# Will less toluene make the cantilever quieter?

Dear colleague,

Your gold-coated silicon cantilever sits in toluene vapour with half of its adsorption sites filled. Suppose you halve the toluene pressure at fixed temperature. Does the slow frequency noise from adsorption and desorption fall or rise, and by what factor? I answer this first by reasoning and then by calculation, and then treat other changes in the same way.

## The answer by reasoning

Let each site fill at rate $r_a$ when empty and empty at rate $r_d$ when full. Its mean coverage and relaxation time are

$$p=\frac{r_a}{r_a+r_d},\qquad t=\frac{1}{r_a+r_d}.$$

I take $r_a$ proportional to pressure and $r_d$ independent of it. Slow noise is proportional to the variance of the occupancy, $p(1-p)$, times the time $t$ for which a fluctuation lasts.

At $p=1/2$ the variance is at its maximum, so a small drop in pressure leaves it unchanged to first order. The same drop lengthens $t$ in first order. The slow noise therefore **rises**.

For the full halving, $r_a$ goes from $r_d$ to $r_d/2$, and $p$ from 1/2 to 1/3. The variance changes by the factor $(2/9)/(1/4)=8/9$ and the relaxation time by $2/(3/2)=4/3$. The noise power changes by $32/27$, an increase of 18.5 percent.

## The calculation

**Premises.** The beam is uniform along its length, coating included, and vibrates in its fundamental flexural mode. The $N$ sites are independent, alike and evenly spread along it. Molecules do not hop between sites. They add mass but no stiffness, and their total mass is small compared with the beam mass $M$. Occupancies change slowly compared with the vibration.

**One molecule.** Let $\phi(\xi)$ be the mode shape, with $\xi$ running from 0 at the clamp to 1 at the tip, and let $\langle\cdot\rangle$ be the average over $\xi$. By Rayleigh's principle, a molecule of mass $m_a$ at $\xi_i$ raises the kinetic energy at given velocity amplitude and leaves the elastic energy unchanged. To first order the fractional frequency shift is

$$y_i=-\frac{m_a}{2M}\,g(\xi_i),\qquad g=\frac{\phi^2}{\langle\phi^2\rangle}.$$

**All molecules.** With occupancies $n_i=0$ or $1$, the total shift is $y=-(m_a/2M)\sum_i g(\xi_i)n_i$. The mean occupancy obeys $\dot p=r_a(1-p)-r_dp$, so a deviation decays as $e^{-|\tau|/t}$. Independent sites add their covariances:

$$C_y(\tau)=\left(\frac{m_a}{2M}\right)^2 B\,N\,p(1-p)\,e^{-|\tau|/t},\qquad B=\langle g^2\rangle=\frac{\langle\phi^4\rangle}{\langle\phi^2\rangle^2}.$$

The factor $B$ enters because a molecule near the tip shifts the frequency more than one near the clamp. For the fundamental cantilever mode $B$ is 2.35.

**The spectrum.** I use the one-sided density per hertz, $S_y(f)=4\int_0^\infty C_y(\tau)\cos(\omega\tau)\,d\tau$, where $\omega=2\pi f$ and $f$ is the frequency of the fluctuation, not of the vibration. The factor 4 cancels the square of 1/2:

$$\boxed{S_y(f)=B\left(\frac{m_a}{M}\right)^2 N\,\frac{p(1-p)\,t}{1+(\omega t)^2}}$$

**The worst coverage.** At fixed $r_d$ the relaxation time is tied to the coverage by $t=(1-p)/r_d$. Hence

$$S_y(0)=\frac{B N}{r_d}\left(\frac{m_a}{M}\right)^2p(1-p)^2,\qquad \frac{d}{dp}\,p(1-p)^2=(1-p)(1-3p).$$

The derivative is positive below $p=1/3$ and negative between 1/3 and 1. The maximum lies at $p=1/3$, where $r_a=r_d/2$. Halving your pressure takes you from half coverage to this maximum.

**A size for the effect.** Take toluene with $m_a$ = 92.14 amu and a model beam with assumed values $M$ = 1.2 × 10⁻¹⁴ kg, $N$ = 4 × 10⁷ and $r_d$ = 100 s$^{-1}$. Even a full layer then weighs 5.10 × 10⁻⁴ of the beam mass. At half coverage $S_y(0)$ is 1.91 × 10⁻¹⁷ Hz$^{-1}$, and after the halving it is 2.26 × 10⁻¹⁷ Hz$^{-1}$. These two densities belong to the model; the ratio 32/27 does not depend on the assumed values.

## Further changes

Each change below starts from half coverage.

**Pressure cut to a quarter.** The variance falls to 16/25 of its starting value, while $t$ grows by 8/5. The product is 128/125, so the slow noise is still above its starting value. To find where it drops below, write $x=r_a/r_d$, which is the pressure relative to your present one. Since $S_y(0)\propto x/(1+x)^3$, equality with the start requires

$$8x=(1+x)^3\quad\Longrightarrow\quad (x-1)(x^2+4x-1)=0.$$

The second positive root is $x=\sqrt5-2$. You must bring the pressure below 0.236 of its present value before the slow noise is lower than now.

**Pressure doubled.** The variance falls by 8/9, as it does for halving, but $t$ now shrinks by 2/3. Both factors act downward, and the slow noise falls to 16/27.

**Desorption rate doubled, $r_a$ held.** In terms of the rates,

$$S_y(0)\propto\frac{r_ar_d}{(r_a+r_d)^3},$$

which is symmetric in the two rates. Doubling $r_d$ therefore has the same effect as doubling $r_a$: a fall to 16/27. By the same symmetry, if you vary $r_d$ at fixed $r_a$, the maximum lies at $r_d=r_a/2$, which is $p=2/3$. The worst coverage depends on which rate you vary.

**Deuterated toluene, same rates and sites.** Each event shifts the frequency in proportion to $m_a$, so the noise power rises as $m_a^2$. With 100.19 amu for the fully deuterated molecule, the factor is 1.18. Equal rates are an assumption of this comparison.

**Beam length doubled, same cross-section and site density.** Both $N$ and $M$ double, while $B$ stays the same because the mode shape merely stretches. Since $S_y\propto N/M^2$, the noise power halves.

## The sign depends on where you listen

For $\omega t\gg1$ the spectrum becomes

$$S_y(f)\to B\left(\frac{m_a}{M}\right)^2\frac{N}{\omega^2}\,\frac{p(1-p)}{t},\qquad \frac{p(1-p)}{t}=\frac{r_ar_d}{r_a+r_d}.$$

Fast noise counts how often sites switch, and lower pressure makes them switch less often. Halving the pressure thus *lowers* the fast noise, to 2/3.

Halving the pressure moves the slow and the fast noise in opposite directions, as the plot of both against relative pressure shows, with $r_d$, $N$, $m_a$ and $M$ held fixed and each noise power divided by its value at half coverage. The slow noise peaks at half the present pressure and falls off on either side, while the fast noise rises with pressure throughout.

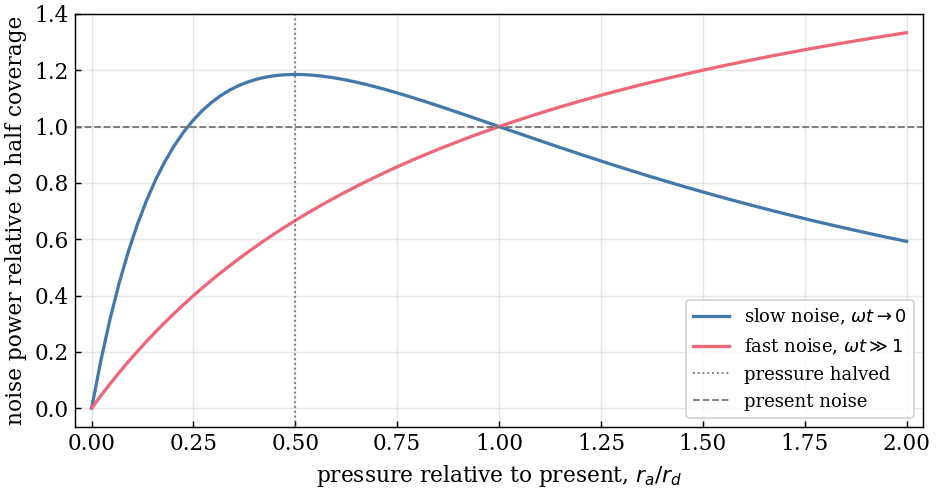

The factors for noise power, relative to half coverage, are:

| Change | Slow noise, $\omega t\to0$ | Fast noise, $\omega t\gg1$ |
|---|---:|---:|
| Pressure × 1/4 | 1.02 | 0.400 |
| Pressure × 1/2 | 1.19 | 0.667 |
| Pressure × 2 | 0.593 | 1.33 |
| $r_d$ × 2, $r_a$ held | 0.593 | 1.33 |
| Deuterated toluene | 1.18 | 1.18 |
| Length × 2 | 0.500 | 0.500 |

For the halving, the two spectra cross where

$$\frac{1}{2(4+u^2)}=\frac{1}{3(9/4+u^2)},\qquad u=\frac{\omega}{r_d},$$

which gives $u^2=5/4$. The crossing frequency is $f_c=\sqrt5\,r_d/(4\pi)$, or 17.8 Hz for the assumed desorption rate. Below $f_c$ the halved pressure gives more adsorption noise; above $f_c$ it gives less.